# Estimating how full a shell is of pairs

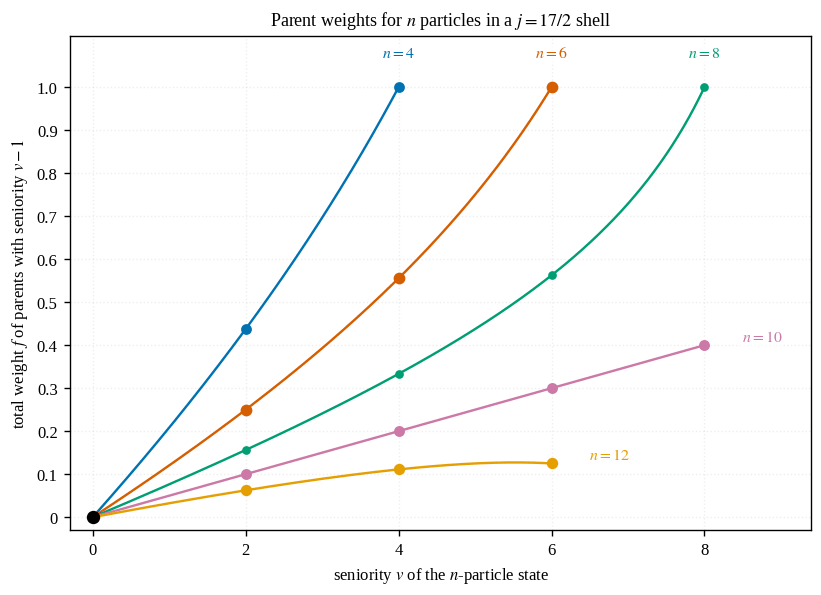

A shell with $j=17/2$ has 18 orbitals, which form nine places, each holding the two orbitals $m$ and $-m$. Of $n$ identical particles, $v$ (the seniority) are unpaired; the rest form zero-spin pairs spread evenly over the places left free. How likely is such a place to be filled? The exact weights in the figure contain the answer.

**From weight to filling**

Remove one particle at random. The plotted $f$ is the probability that the remainder has seniority $v-1$.

This requires two things. The removed particle must be an unpaired one, which has probability $v/n$. Its place is then certainly empty, whereas in a true state of seniority $v-1$ the pairs would use that place too, filling it with some probability $q$. The two states therefore match only with probability $1-q$:

$$f=\frac{v}{n}(1-q)\quad\Rightarrow\quad q=1-\frac{n f}{v}.$$

So $q$ is the pair filling of an available place in the state with $n-1$ particles and seniority $v-1$. A reading error $\delta f$ becomes $\delta q=(n/v)\,\delta f$.

**Two readings**

Go up the vertical line at $v=4$ and read the points to $\pm0.01$.

- Teal, $n=8$: $f\approx0.33$, so $q\approx1-2(0.33)=0.34\pm0.02$.
- Yellow-orange, $n=12$: $f\approx0.11$, so $q\approx1-3(0.11)=0.67\pm0.03$.

Counting gives a check. With three unpaired particles left, six of the nine places are available. The pairs number $(n-v)/2$, which is two for $n=8$ and four for $n=12$. The fillings should be $2/6$ and $4/6$, and both lie within the reading error.

**The third reading is yours**

Take the pink point on the same vertical line, multiply its height by $10/4$ and subtract the result from one. Your uncertainty is about $\pm0.03$.

The pink points also tell you how far this result reaches. They lie on a straight line through the origin, so $f/v$ is the same at each of them from $v=2$ to $v=8$, and so is $q$. Raising $v$ by two removes one pair, but also two available places. A filling can survive that exchange unchanged only if it has one particular value. Compare that value with your estimate.

The neighbouring curves bend away from a straight line in opposite directions. For teal, $f/v$ grows with $v$, so the filling falls; for yellow-orange, $f/v$ shrinks, and the filling rises as more particles are unpaired.